# Optimal binary developer blend in Hansen space

Two solvents A and B are mixed to develop a resist whose unexposed polymer P must dissolve. The blend closest to P in Hansen space contains the volume fraction

$$
\phi_{\rm opt}=\min\left\{1,\ \max\left[0,\ \frac{(\mathbf P-\mathbf B)\cdot(\mathbf A-\mathbf B)}{|\mathbf A-\mathbf B|^2}\right]\right\}
$$

of solvent A. The vectors hold the Hansen parameters in the scaled coordinates $(2\delta_D,\delta_P,\delta_H)$. This page derives the formula, its consequences for a recipe, and a worked example.

## Premises and conventions

**Parameters.** Each substance has three Hansen solubility parameters: $\delta_D$ for dispersion, $\delta_P$ for polar and $\delta_H$ for hydrogen-bonding cohesion. All three are in MPa$^{1/2}$. A second subscript names the substance, so $\delta_{D,A}$ is the dispersion parameter of solvent A.

**Distance.** The Hansen distance $R$ between a liquid X and the polymer P is defined by

$$
R^2=4(\delta_{D,X}-\delta_{D,P})^2+(\delta_{P,X}-\delta_{P,P})^2+(\delta_{H,X}-\delta_{H,P})^2 .
$$

The factor 4 on the dispersion term belongs to this definition.

**Mixing.** Let $V_A$ and $V_B$ be the volumes of the two pure solvents before they are combined. The volume fraction of A is $\phi=V_A/(V_A+V_B)$, and that of B is $1-\phi$. Ideal mixing means that each parameter of the blend is the average weighted by these fractions:

$$
\delta_{i,X}(\phi)=\phi\,\delta_{i,A}+(1-\phi)\,\delta_{i,B},\qquad i=D,P,H .
$$

**Admissible blends.** Both volumes are non-negative, so $0\le\phi\le1$.

**Distinct solvents.** A and B differ in at least one of the three parameters. If they agreed in all three, every blend would have the same distance from P and there would be nothing to optimise.

**Criterion.** "Optimal" means smallest $R$. The parameters of P, A and B are held fixed while $\phi$ varies.

## Step 1: turn the distance into an ordinary length

Assign to each substance the vector

$$
\mathbf A=(2\delta_{D,A},\ \delta_{P,A},\ \delta_{H,A}),
$$

and define $\mathbf B$, $\mathbf P$ and $\mathbf X$ in the same way. The first component of $\mathbf X-\mathbf P$ is $2(\delta_{D,X}-\delta_{D,P})$. Its square is the dispersion term of $R^2$, including the factor 4. The other two components give the other two terms, so

$$
R^2=|\mathbf X-\mathbf P|^2 .
$$

In these coordinates the Hansen distance is a Euclidean length, and the ordinary dot product applies.

The mixing rule keeps its form. Doubling the equation for $\delta_D$ doubles both sides, and the weights stay as they were. Therefore

$$
\mathbf X(\phi)=\phi\,\mathbf A+(1-\phi)\,\mathbf B=\mathbf B+\phi\,(\mathbf A-\mathbf B).
$$

As $\phi$ runs from 0 to 1, the blend moves along the straight segment from $\mathbf B$ to $\mathbf A$. The task is now geometric: find the point of this segment nearest to $\mathbf P$.

## Step 2: write the squared distance as a quadratic

Introduce three abbreviations:

$$
\mathbf d=\mathbf A-\mathbf B,\qquad \mathbf w=\mathbf P-\mathbf B,\qquad L=|\mathbf d| .
$$

Here $L$ is the Hansen distance between the two solvents, and $L>0$ because they are distinct. With $\mathbf X-\mathbf P=\phi\,\mathbf d-\mathbf w$, the squared distance becomes

$$
R^2(\phi)=(\phi\,\mathbf d-\mathbf w)\cdot(\phi\,\mathbf d-\mathbf w)
=L^2\phi^2-2\phi\,(\mathbf w\cdot\mathbf d)+|\mathbf w|^2 .
$$

Since $R\ge0$, and squaring preserves the order of non-negative numbers, the $\phi$ that minimises $R^2$ also minimises $R$.

## Step 3: complete the square

Define

$$
\phi^*=\frac{\mathbf w\cdot\mathbf d}{L^2}=\frac{(\mathbf P-\mathbf B)\cdot(\mathbf A-\mathbf B)}{|\mathbf A-\mathbf B|^2}.
$$

Then $\mathbf w\cdot\mathbf d=L^2\phi^*$. Substituting this and adding and subtracting $L^2\phi^{*2}$ gives

$$
R^2(\phi)=L^2(\phi-\phi^*)^2+R_\perp^2,
\qquad
R_\perp^2=|\mathbf w|^2-\frac{(\mathbf w\cdot\mathbf d)^2}{L^2}.
$$

The Cauchy–Schwarz inequality, $(\mathbf w\cdot\mathbf d)^2\le|\mathbf w|^2L^2$, ensures $R_\perp^2\ge0$.

The first term depends on $\phi$ and the second does not. If $\phi$ could take any real value, the minimum would lie at $\phi=\phi^*$, where the first term vanishes. It would be the sole minimum, because $L^2>0$ makes the first term positive at every other $\phi$.

The geometry agrees. At $\phi^*$,

$$
(\mathbf X-\mathbf P)\cdot\mathbf d=\phi^*L^2-\mathbf w\cdot\mathbf d=0,
$$

so the line from P to the blend point meets the solvent line at a right angle. $R_\perp$ is the perpendicular distance of P from the infinite line through A and B.

## Step 4: respect the limits on the volume fraction

The number $\phi^*$ can fall outside the interval from 0 to 1. There are three cases.

1. **$0\le\phi^*\le1$.** The unrestricted minimum is an admissible blend, so $\phi_{\rm opt}=\phi^*$ and the smallest distance is $R_\perp$.
2. **$\phi^*<0$.** For every admissible $\phi$, the difference $\phi-\phi^*$ is positive and grows with $\phi$. Its square grows too, so the minimum is at $\phi=0$: pure B.
3. **$\phi^*>1$.** For every admissible $\phi$, the difference $\phi^*-\phi$ is positive and shrinks as $\phi$ grows. Its square shrinks too, so the minimum is at $\phi=1$: pure A.

Together the cases say that $\phi^*$ is clipped to the interval from 0 to 1:

$$
\phi_{\rm opt}=\min\{1,\max[0,\phi^*]\}.
$$

This is the stated result. Written out in the original parameters, the number to be clipped is

$$
\phi^*=\frac{4(\delta_{D,P}-\delta_{D,B})(\delta_{D,A}-\delta_{D,B})+(\delta_{P,P}-\delta_{P,B})(\delta_{P,A}-\delta_{P,B})+(\delta_{H,P}-\delta_{H,B})(\delta_{H,A}-\delta_{H,B})}{4(\delta_{D,A}-\delta_{D,B})^2+(\delta_{P,A}-\delta_{P,B})^2+(\delta_{H,A}-\delta_{H,B})^2}.
$$

The factor 4 stands in both the numerator and the denominator.

**Check by relabelling.** Exchanging A and B must turn the formula into one for the fraction of B. It gives

$$
\frac{(\mathbf P-\mathbf A)\cdot(\mathbf B-\mathbf A)}{L^2}
=\frac{(\mathbf w-\mathbf d)\cdot(-\mathbf d)}{L^2}=1-\phi^*,
$$

as required for two fractions that add to one.

## When does blending help?

Let $R_A$ and $R_B$ be the distances of the pure solvents from P. Setting $\phi=0$ and $\phi=1$ in the quadratic of Step 2 gives

$$
R_B^2=|\mathbf w|^2,\qquad R_A^2=L^2-2\,\mathbf w\cdot\mathbf d+|\mathbf w|^2 .
$$

Subtracting the second from the first gives $R_B^2-R_A^2=2\,\mathbf w\cdot\mathbf d-L^2$. Dividing by $2L^2$ and rearranging leads to

$$
\phi^*=\frac12+\frac{R_B^2-R_A^2}{2L^2}.
$$

Three distances therefore suffice to find the blend. Two solvents equally far from P call for equal volumes. If A is the closer one, the optimum contains more A than B.

A blend is closer to P than either pure solvent exactly when $0<\phi^*<1$, which is the same as

$$
|R_B^2-R_A^2|<L^2 .
$$

If this inequality fails, the closer pure solvent is the optimum. The test shows that two poor solvents can form a better blend, provided that they lie far enough apart on suitable sides of P.

## Which blends lie inside the solubility sphere?

Add one premise: P is counted as soluble in a liquid when $R\le R_0$, where the interaction radius $R_0$ is a property of the polymer. Inserting the completed square into $R^2\le R_0^2$ gives

$$
L^2(\phi-\phi^*)^2\le R_0^2-R_\perp^2 .
$$

If $R_0<R_\perp$, the right-hand side is negative and no blend of these two solvents qualifies. Otherwise the condition reads

$$
\phi^*-\Delta\le\phi\le\phi^*+\Delta,
\qquad
\Delta=\frac{\sqrt{R_0^2-R_\perp^2}}{L}.
$$

The usable blends are the part of this window that lies between 0 and 1. That part can be empty when $\phi^*$ itself lies outside the interval.

The ratio $R/R_0$ is often called the relative energy difference. Since $R_0$ does not depend on $\phi$, minimising this ratio gives the same blend as minimising $R$.

## How errors enter

**Dispensing error.** Suppose that $0<\phi^*<1$ and that the blend is mixed with fraction $\phi^*+\eta$, still between 0 and 1. The completed square gives

$$
R^2=R_\perp^2+L^2\eta^2 .
$$

There is no term linear in $\eta$, so too much A and too little A by the same amount cost the same distance.

**Error in the polymer parameters.** Let the vector of the polymer change from $\mathbf P$ to $\mathbf P+\mathbf e$. Because $\phi^*$ is linear in $\mathbf P$, it changes by

$$
\delta\phi^*=\frac{\mathbf e\cdot\mathbf d}{L^2},
\qquad
|\delta\phi^*|\le\frac{|\mathbf e|}{L}.
$$

The bound follows from the Cauchy–Schwarz inequality. It also holds for $\phi_{\rm opt}$, since clipping two numbers to the same interval cannot move them further apart. For a given polymer error, a pair of solvents that lie close together has the looser bound.

A change $\varepsilon$ in $\delta_{D,P}$ alone has $\mathbf e=(2\varepsilon,0,0)$. The first component of $\mathbf d$ is $2(\delta_{D,A}-\delta_{D,B})$, so

$$
\delta\phi^*=\frac{4\,\varepsilon\,(\delta_{D,A}-\delta_{D,B})}{L^2}.
$$

## Closest blend and tone contrast are different targets

In tone reversal by solvent, the developer removes the unexposed, protected polymer P and leaves the exposed, deprotected polymer Q. Let $\mathbf Q$ be the vector of Q, built like the others. One possible measure of contrast is the difference of squared distances,

$$
K(\phi)=|\mathbf X-\mathbf Q|^2-|\mathbf X-\mathbf P|^2 .
$$

A large $K$ means that the blend is much closer to P than to Q in this measure. Expanding both squares cancels $|\mathbf X|^2$:

$$
K(\phi)=2\,\mathbf X\cdot(\mathbf P-\mathbf Q)+|\mathbf Q|^2-|\mathbf P|^2 .
$$

With $\mathbf X=\mathbf B+\phi\,\mathbf d$ this is linear in $\phi$:

$$
K(\phi)=K(0)+2\phi\,\mathbf d\cdot(\mathbf P-\mathbf Q).
$$

If $\mathbf d\cdot(\mathbf P-\mathbf Q)$ is positive, $K$ is largest for pure A. If it is negative, $K$ is largest for pure B. If it is zero, every blend has the same $K$. An interior $\phi^*$ therefore does not maximise $K$ unless this dot product vanishes.

The two aims can be combined by requiring $R\le R_0$ for P and then maximising $K$. A linear function on an interval takes its largest value at an end, so the answer is an end of the usable window found above. The formula for $\phi_{\rm opt}$ answers the first question, closeness to P, and makes no statement about Q.

## Procedure

1. Write the three vectors with the dispersion parameter doubled.
2. Form $\mathbf d=\mathbf A-\mathbf B$ and $\mathbf w=\mathbf P-\mathbf B$.
3. Compute $\mathbf w\cdot\mathbf d$ and $L^2=\mathbf d\cdot\mathbf d$.
4. Divide to get $\phi^*$, and clip it to the interval from 0 to 1.
5. Compute $R$ at the result and compare it with $R_A$ and $R_B$. It must not exceed either.

## Numerical illustration

The setting is a protected poly(hydroxystyrene) resist developed with a blend of anisole and n-butyl acetate. The calculation uses a model of this system: model solvent A takes the role of anisole, model solvent B that of n-butyl acetate, and model polymer P that of the protected resist. All Hansen parameters in the table are assumed, so the resulting recipe belongs to the model and not to the real liquids.

| Substance | $\delta_D$ / MPa$^{1/2}$ | $\delta_P$ / MPa$^{1/2}$ | $\delta_H$ / MPa$^{1/2}$ |
|---|---|---|---|
| Model solvent A | 18 | 4.5 | 7 |
| Model solvent B | 16 | 3.5 | 6.5 |
| Model polymer P | 17 | 7 | 9 |

**Vectors.** With the dispersion differences doubled, the components in MPa$^{1/2}$ are

- $\mathbf d=\mathbf A-\mathbf B$: (4, 1, 0.500)
- $\mathbf w=\mathbf P-\mathbf B$: (2, 3.50, 2.50)

**Products.** These give $\mathbf w\cdot\mathbf d$ = 12.75 MPa and $L^2$ = 17.25 MPa.

**Blend.** The quotient is $\phi^*$ = 0.739. It lies between 0 and 1, so no clipping is needed and $\phi_{\rm opt}=\phi^*$. For a batch made from a total of 500 cm³ of pure solvents, measure out 370 cm³ of A and 130 cm³ of B.

**Distances.** The three liquids compare as follows.

| Liquid | $R$ / MPa$^{1/2}$ |
|---|---|
| Pure A | 3.77 |
| Pure B | 4.74 |
| Optimal blend | 3.62 |

The blend is closer to the model polymer than either pure solvent.

**Usable window.** Take an assumed interaction radius of 4 MPa$^{1/2}$. Pure B lies outside the sphere, and pure A lies inside it. The half-width is $\Delta$ = 0.412, so the lower edge of the window is at $\phi$ = 0.327. The upper edge, $\phi^*+\Delta$, exceeds 1. Every blend from the lower edge up to pure A is therefore usable in the model.

The volume fraction $\phi$ of A runs from pure B to pure A in the plot of the Hansen distance $R$, with the parameters of A, B and P fixed at the values in the table. The curve falls below $R_0$ = 4 MPa$^{1/2}$ at $\phi$ = 0.327 and reaches its minimum at $\phi_{\rm opt}$ = 0.739. From there it rises only slightly towards pure A and stays inside the sphere.

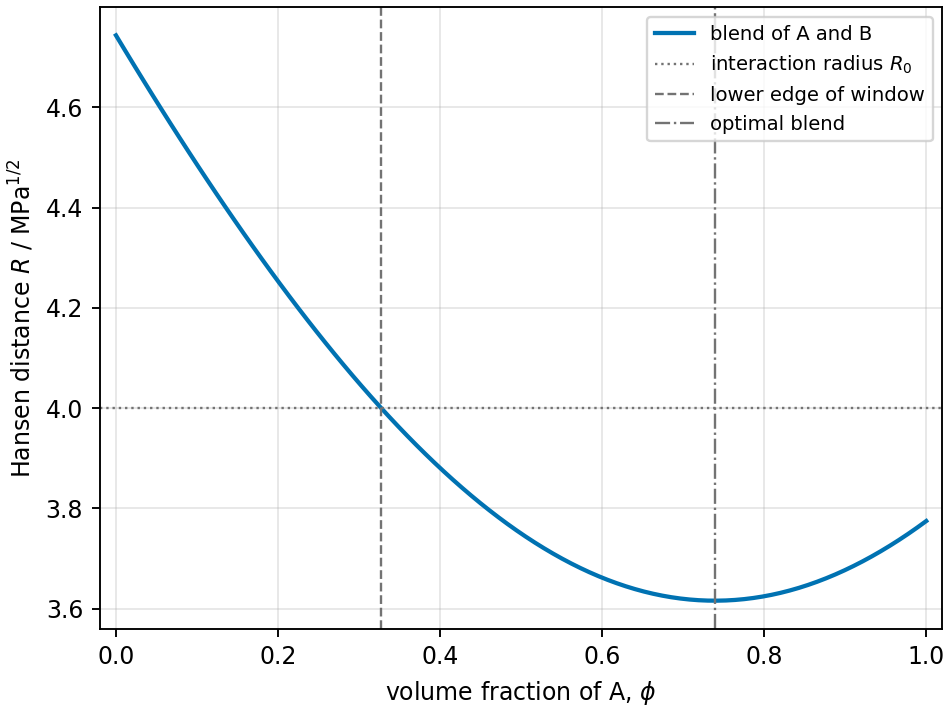

**Dispensing error.** An assumed excess of 0.05 in the volume fraction of A raises the distance from 3.616 to 3.622 MPa$^{1/2}$.

**Parameter error.** If $\delta_{D,P}$ is larger by an assumed 0.5 MPa$^{1/2}$, $\phi^*$ rises by 0.232, to 0.971. In this example the recipe depends on how well the dispersion parameter of the polymer is known.

**Effect of the scaling.** Leaving out the doubling of $\delta_D$ would give a quotient of 1.29, which clips to 1. The unscaled calculation would thus select pure A, at a Hansen distance of 3.77 MPa$^{1/2}$, and miss the closer blend at 3.62 MPa$^{1/2}$.